BAND CENTRE, WIDTH AND DISTORTION OF A d BAND

In the sphere model used below, the unhybridised energy bands formed by one atomic shell can be approximated near the band centre by

E(k) = C + Δ s(k) / [1 − γ s(k)].

Here s(k) depends on the crystal structure alone, while the three numbers C, Δ and γ carry the atomic potential and the sphere radius. The derivation below starts from the radial Schrödinger equation, obtains each parameter from the radial wave at the sphere surface, and expresses Δ as a band mass μ. A model of the nickel 3d shell then supplies numbers.

1. PREMISES AND CONVENTIONS

Units. Rydberg atomic units are used: lengths are in Bohr radii a₀, energies in Ry, and ħ²/2m = 1.

Crystal. There is one atom per primitive cell. Each cell is replaced by a sphere of the same volume with radius S. Inside it the potential v(r) is spherical. Overlaps and gaps between spheres are neglected. The distance R from an atom to any other atom is larger than S.

Outside region. An orbital that leaves its own sphere continues with zero kinetic energy, so it obeys the Laplace equation there.

One shell. Waves of a single angular momentum l are kept, with l = 2 for d bands. This is the meaning of "unhybridised". Spin-orbit coupling and other relativistic terms are left out.

Radial wave. φ(r,E) is the solution that is regular at r = 0, normalised in the sphere at every energy:

∫₀^S φ² r² dr = 1.

A prime means d/dr and a dot means d/dE. The logarithmic derivative at the surface is

D(E) = S φ′(S,E) / φ(S,E).

The angular functions Y_m are real spherical harmonics of order l.

2. HOW D CHANGES WITH ENERGY

Set u = rφ. The radial equation is

u″ = [v + l(l+1)/r² − E] u.

Differentiating it with respect to E gives

u̇″ = [v + l(l+1)/r² − E] u̇ − u.

Multiply the second equation by u and the first by u̇, then subtract. The bracketed terms cancel:

(u u̇′ − u′ u̇)′ = −u².

Both u and u̇ vanish at r = 0. Integration from 0 to S, together with the normalisation, gives

u u̇′ − u′ u̇ = −1 at r = S.

Dividing by u² turns the left side into the energy derivative of u′/u. Since u′/u = (D + 1)/S and u² = S²φ² at the surface,

dD/dE = −1 / [S φ²(S,E)].   (1)

Thus D falls with energy wherever φ(S,E) ≠ 0, and it falls slowly when the wave has a large amplitude at the surface.

3. AN ORBITAL WITH A FIXED TAIL

The Laplace equation has two radial solutions for each l: (r/S)^l and (S/r)^(l+1). Choose the second as the tail, and define an orbital χ_m = χ(r) Y_m with

χ(r) = (S/r)^(l+1) for r > S,
χ(r) = N φ(r,E) + p (r/S)^l for r ≤ S.

The constants N and p follow from continuity. Equal values at r = S require

N φ(S) + p = 1.

Equal slopes, multiplied by S, require

D N φ(S) + l p = −(l + 1).

Subtracting l times the first condition from the second gives (D − l) N φ(S) = −(2l + 1). The first condition then gives

p = (D + l + 1)/(D − l).

Define the potential function P by p = P/[2(2l + 1)], so that

P(E) = 2(2l + 1) (D + l + 1)/(D − l).   (2)

The energy at which D = l is excluded here, because N and p diverge there.

4. THE CRYSTAL CONDITION

A Bloch wave is built from the orbitals on all lattice sites R:

ψ(r) = Σ_m a_m Σ_R exp(ik·R) χ_m(r − R).

Look inside the sphere at the origin. The tails arriving from the other sites are harmonic functions there, so they can be expanded in terms that are regular at the origin. The part with angular momentum l is written as

Σ_(R≠0) exp(ik·R) [tail of χ_m from R] → −(r/S)^l / [2(2l + 1)] × Σ_m′ Y_m′ B_m′m(k).

This equation defines the canonical structure matrix B(k). It contains the lattice and no atomic potential. Enlarging the lattice and S by the same factor, with every k·R held fixed, leaves it unchanged, because apart from these phases distances enter as ratios to S.

The eigenvalues of B are real. To see this, use Hobson's theorem. Let H_m(∇) be the polynomial r^l Y_m with its coordinates replaced by derivatives. A tail Y_m/r^(l+1) is proportional to H_m(∇)(1/r). The coefficient of r^l Y_m′ in the expansion of a harmonic function is proportional to H_m′(∇) acting on that function at the origin. Both factors are independent of m and m′. Each site therefore contributes a term proportional to H_m′(∇)H_m(∇)(1/r), taken at separation R. Derivatives commute, so this term is symmetric in m and m′. It contains 2l derivatives of an even function, so it is the same for R and −R. The phases from R and −R combine to a cosine, and B(k) is real and symmetric.

Now collect the l part of ψ in the central sphere:

Σ_m a_m N φ Y_m + (r/S)^l / [2(2l + 1)] × Σ_m′ Y_m′ [P a_m′ − Σ_m B_m′m a_m].

The first sum solves the Schrödinger equation at energy E. The second would solve it if v(r) = E throughout the sphere, which is not the case for an atomic potential. Its coefficients must therefore vanish:

Σ_m B_m′m(k) a_m = P(E) a_m′.

The vector a is an eigenvector of B(k). With s(k) one of its 2l + 1 eigenvalues, the band energies satisfy

P(E) = s(k).   (3)

The left side belongs to the atom in its sphere, and the right side to the lattice.

5. EXPANSION ABOUT THE BAND CENTRE

Define C as the energy at which

D(C) = −l − 1.

Equation (2) then gives P(C) = 0. Since D is finite at C, φ(S,C) is not zero.

Let x = E − C. In what follows φ and φ̇ without arguments are the values at r = S and E = C. Equation (1) gives the first derivative of D. Differentiating (1) once more gives the second, D̈ = 2φ̇/(Sφ³). Hence

D + l + 1 = −x/(Sφ²) + φ̇ x²/(Sφ³) + terms of order x³.

The reciprocal of (2) splits into two simple terms, because D − l = (D + l + 1) − (2l + 1):

1/P = 1/[2(2l + 1)] − 1/[2(D + l + 1)].

Factor the leading term out of D + l + 1 and invert:

−1/[2(D + l + 1)] = (Sφ²/2x) [1 − xφ̇/φ + …]⁻¹ = Sφ²/(2x) + Sφφ̇/2 + terms of order x.

Therefore

1/P = Δ/x + γ + terms of order x,

with

Δ = S φ²/2,   (4)

γ = 1/[2(2l + 1)] + S φ φ̇/2.   (5)

For d states the first term of γ is 1/10. Keeping Δ/x and γ, and dropping the terms of order x, gives the three-parameter form

P(E) = (E − C) / [Δ + γ (E − C)].   (6)

It reproduces the value, slope and curvature of P at C.

6. THE BAND AND THE MEANING OF ITS PARAMETERS

Insert (6) into (3):

x = s (Δ + γ x), so x (1 − γ s) = Δ s.

For |γ s| < 1 this gives

E(k) = C + Δ s(k)/[1 − γ s(k)].   (7)

Centre. For d states the contribution of a site to B falls as 1/R⁵, so the lattice sum converges absolutely and can be averaged term by term. The average of cos(k·R) over the Brillouin zone is zero for every R ≠ 0. The site R = 0 does not occur in B. The average of s over the zone and the five bands is thus zero. Expanding (7) in powers of γ and averaging gives

mean of E = C + Δ γ ⟨s²⟩ + terms of order γ².

For γ = 0 the mean band energy is C.

Width. Let s_b and s_t be the lowest and highest eigenvalues. The slope dE/ds = Δ/(1 − γ s)² is positive, so these eigenvalues give the band edges. Subtraction gives

W = Δ (s_t − s_b) / [(1 − γ s_t)(1 − γ s_b)].

For γ = 0 the width is Δ times the canonical width s_t − s_b.

Distortion. With γ = 0 every band is a copy of s(k), scaled by Δ and shifted by C. A nonzero γ makes the slope dE/ds depend on s. A positive γ stretches the upper part of the band and compresses the lower part. A negative γ does the reverse.

7. THE BAND MASS

The dimensionless band mass μ is defined by

Δ = 1/(μ S²), so μ = 2/[S³ φ²(S,C)].   (8)

In ordinary units Δ = ħ²/(2 m μ S²). A small surface amplitude means a large μ and a small Δ.

The scale of μ is set by free electrons. Take v = 0 in the sphere, l ≥ 1 and E = q² > 0. The radial wave is proportional to the spherical Bessel function j_l(qr). With y = qS, the recurrence

y j_l′(y) + (l + 1) j_l(y) = y j_(l−1)(y)

shows that D = −l − 1 is reached at a positive zero of j_(l−1)(y). The standard normalisation integral is

∫₀^S j_l²(qr) r² dr = (S³/2) [j_l²(y) − j_(l−1)(y) j_(l+1)(y)].

At the zero of j_(l−1) the last product vanishes. The normalised wave then has φ²(S) = 2/S³, and (8) gives μ = 1. The band mass is therefore the factor by which Δ is reduced from its free-electron value 1/S² at the same sphere radius.

8. NUMERICAL ILLUSTRATION: A MODEL OF THE NICKEL 3d SHELL

The model has an assumed sphere radius S = 2.6 a₀, which is 0.138 nm. Inside the sphere a 3d electron sees v(r) = −2Z/r with an assumed effective charge Z = 8. The results are properties of this model. Adding a constant to v shifts C and leaves Δ, γ and μ unchanged.

Step 1: the radial wave. For E = −κ² and l = 2 the regular solution is

φ ∝ r² exp(−κr) M(a, 6, 2κr), with a = 3 − Z/κ,

where M is Kummer's confluent hypergeometric function. Its derivative with respect to the last argument is (a/6) M(a+1, 7, 2κr), so

D = 2 − κS + (a κS/3) M(a+1, 7, 2κS)/M(a, 6, 2κS).

Step 2: the centre. The condition D = −3 gives κ = 2.676 per a₀ and C = −7.161 Ry, measured from the zero of the Coulomb potential.

Step 3: amplitude and width parameter. Numerical normalisation of φ in the sphere gives φ²(S,C) = 0.0131 a₀⁻³. Equation (4) then gives

Δ = 0.0170 Ry = 0.232 eV.

Step 4: the band mass. Equation (8) gives

μ = 8.68.

The free-electron value of Δ for this sphere is 1/S², or 2.01 eV. Division by μ returns the Δ of step 3. The model shell has μ > 1, so its band is narrower than the free-electron parameter would make it for the same canonical width and γ = 0.

Step 5: the distortion. The derivative φ̇ is taken from normalised waves at C ± 0.001 Ry. Equation (5) gives γ = 0.018.

Step 6: two band energies. Take the assumed canonical eigenvalues s = −5 and s = 5. Equation (7) gives these energies relative to C:

s = −5: E − C = −1.06 eV
s = 5: E − C = 1.27 eV

Solving P(E) = s directly with the D of step 1, without the expansion, gives −1.06 eV and 1.27 eV. For both eigenvalues the two calculations agree within 2 percent.

The potential function P(E) is plotted against E − C for the model shell with S = 2.6 a₀ and Z = 8, from the full D of step 1, from the three-parameter form (6), and from the same form with γ = 0. The first two curves stay close together, while the straight line for γ = 0 runs above both away from the band centre. The horizontal lines mark s = −5 and s = 5, and each curve crosses them at its own values of the two band energies.

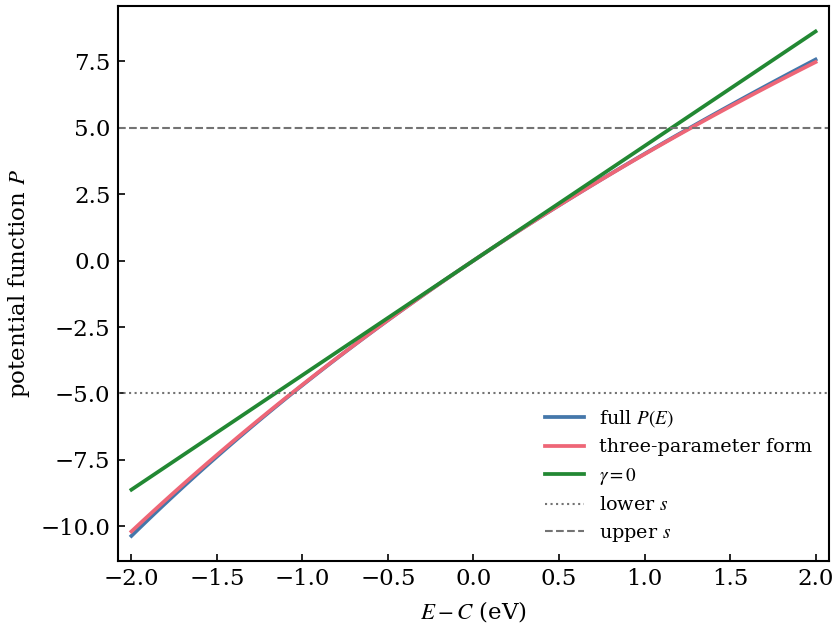

